# Column exchange in a 3j symbol

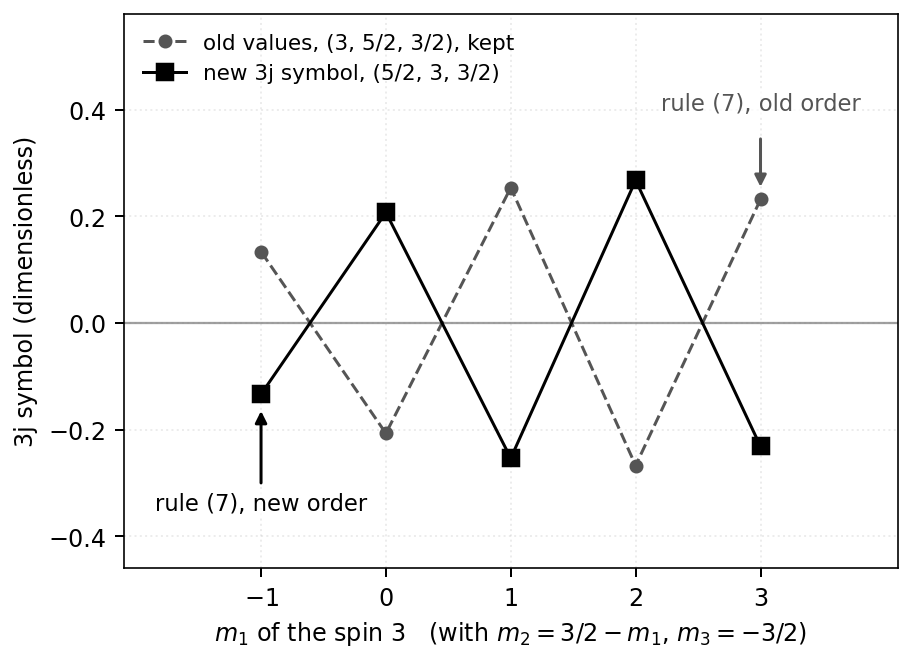

The **3j symbols** are the amplitudes of the state in which three angular momenta $j_1, j_2, j_3$ combine to total angular momentum zero. Apart from an overall factor, there is at most one such state. Exchanging two columns of the symbol multiplies it by $(-1)^J$, where $J=j_1+j_2+j_3$. The figure shows where this phase comes from, using exact values for the spins $3$, $5/2$ and $3/2$.

The grey circles are amplitudes for the order $(3,5/2,3/2)$. The black squares belong to the order $(5/2,3,3/2)$. Both sets are plotted against $m_1$, the projection of the spin 3, even though that spin stands second in the new order. The third spin is held at its lowest projection, $m_3=-3/2$. The connecting lines only guide the eye, since $m_1$ changes in whole steps.

## Why the signs alternate

A state of zero total angular momentum is annihilated by the total raising operator. Consider the part of the result in which the third spin is still at $m_3=-3/2$. It cannot have come from raising the third spin, so the contributions from the first two must cancel among themselves.

Take the product state with $m_1=3$, $m_2=-1/2$. It is reached in two ways: from the amplitude $a_2$ at $m_1=2$ by raising the first spin, or from the amplitude $a_3$ at $m_1=3$ by raising the second. With the standard positive matrix elements of the raising operator (in units of $\hbar$), cancellation requires

$$
\sqrt{6}\,a_2+\sqrt{8}\,a_3=0,
\qquad
\frac{a_3}{a_2}=-\sqrt{\frac{6}{8}}\approx-0.87 .
$$

The two rightmost grey circles have this ratio, within reading accuracy. The same argument links every neighbouring pair. The numbers under the roots change along the row, and with them the heights, but the minus sign stays. Each step in $m_1$ therefore takes the dashed line across zero once.

## Two ends, two reference points

Cancellation fixes the amplitudes only up to a common factor. Normalization leaves one overall sign, which is set by a convention, marked "rule (7)" in the figure. For columns in the order $(j_1,j_2,j_3)$, it looks at the component where the first spin has its highest projection and the third its lowest, and gives that component the sign $(-1)^{j_1-j_2+j_3}$.

In the old order the spin 3 comes first, so the reference point is at the right end of the row. The exponent is $3-5/2+3/2=2$, and the sign is positive.

In the new order the spin $5/2$ comes first. Its highest projection, $m_2=5/2$, occurs at $m_1=-1$, so the reference point has moved to the left end. The exponent is now $5/2-3+3/2=1$, and the sign must be negative.

What sign do the old values have there? Follow the dashed line from the right end to the left and count its crossings of zero. The number is even, so the grey circle at the left end has the same sign as the one at the right. This is opposite to the sign required by the new order. The whole set must be multiplied by $-1$, which turns the circles into the squares.

## Counting to $J$

Three integers entered this comparison:

- $j_1-j_2+j_3$, for the sign at the old reference point;
- $j_1+j_2-j_3$, for the number of steps between the ends;
- $j_2-j_1+j_3$, for the sign required at the new reference point.

Their sum is $j_1+j_2+j_3=J$, so the combined sign is $(-1)^J$. Here $J=7$: the two reference rules contribute 2 and 1, and the crossings counted in the figure supply the rest.

If the third spin is $1/2$ instead, the corresponding row has five steps, and its ends have opposite signs. The reference exponents become 1 for the old order and 0 for the new. The old values then already have the required sign at the new reference point, and the exchange changes nothing, in agreement with $J=6$.

## Convention and symmetry

The two ends of the row differ in height as well as in position. Reflecting the row about its centre does not reproduce the same magnitudes, because the exchanged spins are unequal. The old and new symbols describe differently ordered products, and their relative sign depends on the convention.

When $j_1=j_2$, exchange maps the row onto its own mirror image. The magnitudes are then symmetric about the centre, and the alternation alone decides the phase: an even number of steps gives $+1$, an odd number $-1$. No choice of overall sign can alter this result. The convention extends the same formula, $(-1)^J$, to unequal spins.